# Effective deprotection rate of an acid hopping on a cubic lattice

One acid moves on an infinite simple cubic lattice. It leaves its site at total rate $H$, and each of the six nearest neighbours is an equally likely destination. Every site starts protected. While the acid occupies a protected site, it deprotects that site at rate $k$. The acid is a catalyst: a reaction neither consumes nor moves it, and the hop rate is the same on protected and deprotected sites.

Let $r(t)$ be the mean number of deprotections per unit time at time $t$, averaged over independent runs. The problems below derive its long-time value,

$$r_\infty=\frac{k}{1+Gk/H},$$

where $G$ is the mean number of visits to a visited site, with the first visit counted.

## Problem 1: Turn the rate into a question about revisits

**Task.** Express $r(t)$ through the time that a random walk spends at its own starting site.

**Solution.** The acid reacts at rate $k$ if its present site is still protected, and at rate zero otherwise. Hence

$$r(t)=k\,P(\text{present site protected at }t).$$

Fix the path of the acid. If it has spent a total time $T$ on its present site, that site has survived with probability $e^{-kT}$. Reactions do not influence the path, so this factor can be averaged over the paths of a free random walk.

Now read the path backwards from time $t$. Forward and backward hops are equally likely, so the reversed path is again a random walk with hop rate $H$. Its starting site is the present site of the acid. Let $T(t)$ be the time this walk spends at its start during a duration $t$. Then

$$r(t)=k\,\big\langle e^{-kT(t)}\big\rangle .$$

At $t=0$ this gives $r=k$. Since $T(t)$ cannot decrease with $t$, the rate $r(t)$ cannot increase.

## Problem 2: Count the visits

**Task.** Find the mean number $G$ of visits that a walk on the cubic lattice pays to its starting site, including the initial one.

**Solution.** One hop multiplies the Fourier transform of the position distribution by

$$\lambda=\tfrac13(\cos\theta_1+\cos\theta_2+\cos\theta_3).$$

The probability of being at the start after $n$ hops is the average of $\lambda^n$ over all angles. Summing over $n$ gives

$$G=\frac{3}{\pi^3}\int_0^\pi\!\!\int_0^\pi\!\!\int_0^\pi\frac{d\theta_1\,d\theta_2\,d\theta_3}{3-\cos\theta_1-\cos\theta_2-\cos\theta_3}.$$

Near the origin the denominator is $\theta^2/2$ to leading order, while the volume element contains $\theta^2d\theta$. The integral is therefore finite.

Set $a=3-\cos\theta_1$. The integral over $\theta_3$ follows from

$$\frac1\pi\int_0^\pi\frac{d\theta}{b-\cos\theta}=\frac{1}{\sqrt{b^2-1}},\qquad b=a-\cos\theta_2>1.$$

For the integral over $\theta_2$, substitute $t=\tan(\theta_2/2)$:

$$\frac1\pi\int_0^\pi\frac{d\theta_2}{\sqrt{(a-\cos\theta_2)^2-1}}
=\frac2\pi\int_0^\infty\frac{dt}{\sqrt{(a-2+at^2)\,(a+(a+2)t^2)}} .$$

Then put $t=\sqrt{(a-2)/a}\,\cot\varphi$. The right side becomes

$$\frac2\pi\int_0^{\pi/2}\frac{d\varphi}{\sqrt{a^2-4+4\sin^2\varphi}}
=\frac{2}{\pi\sqrt{a^2-4}}\,K\!\left(-\frac{4}{a^2-4}\right),$$

with the complete elliptic integral in the parameter convention

$$K(m)=\int_0^{\pi/2}\frac{d\varphi}{\sqrt{1-m\sin^2\varphi}} .$$

Finally write $\theta_1=2u$. Then $a=2+2\sin^2u$ and $a^2-4=4w$, where $w=\sin^2u\,(2+\sin^2u)$. One integral remains:

$$G=\frac{6}{\pi^2}\int_0^{\pi/2}\frac{K(-1/w)}{\sqrt w}\,du .$$

Numerical integration gives $G=$ 1.5164. This number depends on the lattice and on the equal hop probabilities, but not on the lattice spacing, $H$ or $k$.

## Problem 3: Find the total time spent on one site

**Task.** Let $T_\infty$ be the total time a walk ever spends at its starting site. Find $\langle e^{-kT_\infty}\rangle$.

**Solution.** Let $f$ be the probability that the walk returns to its start after leaving it. Each return restarts the same process, so the number of visits $n$ has the geometric distribution

$$P(n)=(1-f)f^{\,n-1},\qquad n=1,2,\dots$$

Its mean is $G=1/(1-f)$. From Problem 2, the return probability is $f=1-1/G=$ 0.341.

Each visit lasts an exponentially distributed time with mean $1/H$, independent of the other visits. The average of $e^{-k\tau}$ over one visit of duration $\tau$ is

$$\int_0^\infty He^{-H\tau}e^{-k\tau}\,d\tau=\frac{H}{H+k}.$$

For $n$ visits this factor appears $n$ times. Summing the geometric series,

$$\langle e^{-kT_\infty}\rangle=\sum_{n=1}^{\infty}(1-f)f^{\,n-1}\left(\frac{H}{H+k}\right)^{\!n}
=\frac{(1-f)H}{(1-f)H+k}=\frac{1}{1+Gk/H}.$$

An exponential distribution with mean $G/H$ has this same Laplace transform for every $k>0$. Thus $T_\infty$ is itself exponentially distributed, with mean $G/H$.

## Problem 4: Obtain the long-time rate and its limits

**Task.** Combine the results, and find the limits of slow and fast reaction.

**Solution.** As $t$ grows, $T(t)$ rises to $T_\infty$. The factor $e^{-kT(t)}$ stays between 0 and 1, so the limit may be taken inside the average:

$$\boxed{\,r_\infty=k\,\langle e^{-kT_\infty}\rangle=\frac{k}{1+Gk/H}\,}$$

The reciprocal form separates the two contributions:

$$\frac1{r_\infty}=\frac1k+\frac GH .$$

- **Reaction limit:** for $k/H\to0$, the ratio $r_\infty/k$ tends to 1.
- **Diffusion limit:** for $k\to\infty$ at fixed $H$, the rate tends to $H/G$.

The order of limits is long time first, then fast reaction.

The step from the boxed formula to its two limits is illustrated by plotting $r_\infty/H$ against $k/H$, with $G=$ 1.5164 fixed by the cubic lattice. The full result follows the reaction limit at small $k/H$ and levels off towards the diffusion limit at large $k/H$. The two limiting lines cross at $k/H=1/G=$ 0.659, where the full result is half the value that either limit gives.

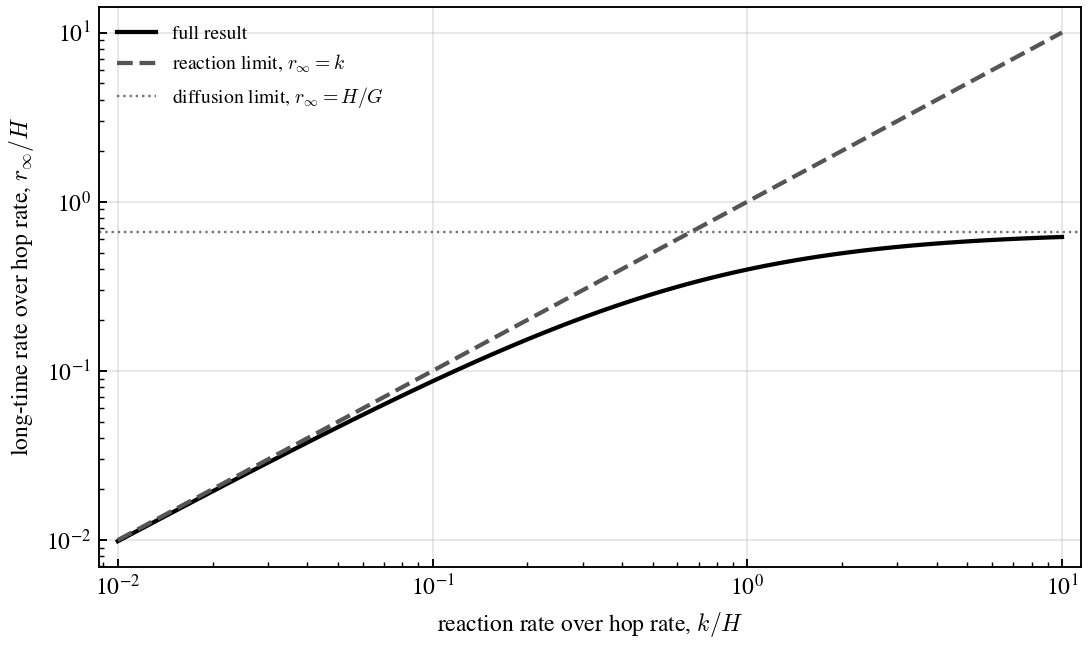

## Problem 5: Check the result by counting fresh sites

**Task.** Explain why the diffusion limit is $H/G$ instead of $H$, and recover $r_\infty$ from the supply of fresh sites.

**Solution.** A hop reaches a fresh site if the acid has never been there before. Read backwards, this means that a walk starting from that site does not return during the recorded hops. For a long record the probability is $1-f=1/G$. The acid therefore finds fresh sites at the long-time rate $H/G$.

With infinitely fast reaction, each fresh site is deprotected on its first visit, which gives the rate $H/G$. With finite $k$, the acid may leave a site before reacting and may react there on a later visit. By Problem 3, the probability that a visited site is eventually deprotected is

$$1-\frac1{1+Gk/H}=\frac{Gk/H}{1+Gk/H}.$$

The supply of fresh sites times this probability is

$$\frac HG\,\frac{Gk/H}{1+Gk/H}=\frac{k}{1+Gk/H},$$

in agreement with Problem 4.

## Problem 6: Predict a kinetic Monte Carlo result

**Task.** A kinetic Monte Carlo model has a lattice spacing of 1 nm, $H=$ 6 s⁻¹ and $k=$ 1 s⁻¹. Find the long-time deprotection rate, the diffusion limit and the diffusion coefficient. Then bound the remaining transient at $t_1=$ 100 s.

**Solution.** The boxed formula and its limit give:

| Quantity | Value |
|---|---|
| Mean total time on a visited site, $G/H$ | 0.253 s |
| Long-time rate, $r_\infty$ | 0.798 s⁻¹ |
| Diffusion limit, $H/G$ | 3.96 s⁻¹ |
| Long-time probability that the present site is protected, $r_\infty/k$ | 0.798 |

Independent hops of length $a_{\rm L}$, the lattice spacing, give a mean square displacement $Ha_{\rm L}^2t$. Equating this to $6Dt$ yields $D=Ha_{\rm L}^2/6=$ 1 nm²/s.

Changing $k$ at the same $H$ shows the approach to the two limits:

| $k$ (s⁻¹) | $r_\infty$ (s⁻¹) | $r_\infty/k$ |
|---|---|---|
| 0.1 | 0.0975 | 0.975 |
| 1 | 0.798 | 0.798 |
| 100 | 3.81 | 0.0381 |

**The simulation step.** Keep a list of deprotected sites and treat every other site as protected. This represents the infinite lattice without a box boundary. On a protected site, draw an exponential waiting time with total rate $H+k$. The next event is a reaction with probability $k/(H+k)$ and a hop otherwise. On a deprotected site, draw the waiting time with rate $H$ and then hop.

**The transient.** The three coordinates of the walk move independently, each with total hop rate $H/3$. The probability of being at the start after time $s$ is therefore

$$p(s)=\left[e^{-Hs/3}I_0(Hs/3)\right]^3,$$

where $I_0$ is the modified Bessel function. The mean of $T(t)$ is the integral of $p(s)$ from 0 to $t$, and the mean of $T_\infty$ is $G/H$. For $y\ge x\ge0$, $e^{-x}-e^{-y}\le y-x$. With $x=kT(t)$ and $y=kT_\infty$, this gives

$$0\le r(t)-r_\infty\le k^2\left[\frac GH-\int_0^t p(s)\,ds\right].$$

At $t_1$ the upper bound is 0.00449 s⁻¹, or 0.563 % of $r_\infty$.

**The number to compare.** Count the deprotections between $t_1$ and $2t_1$ and average over independent runs. Because $r(t)$ does not increase, the expected count lies between $r_\infty t_1=$ 79.83 and $r_\infty t_1$ plus the bound times $t_1$, which is 80.27. Dividing the averaged count by $t_1$ gives an estimate of $r_\infty$ whose expected value exceeds it by no more than the stated bound.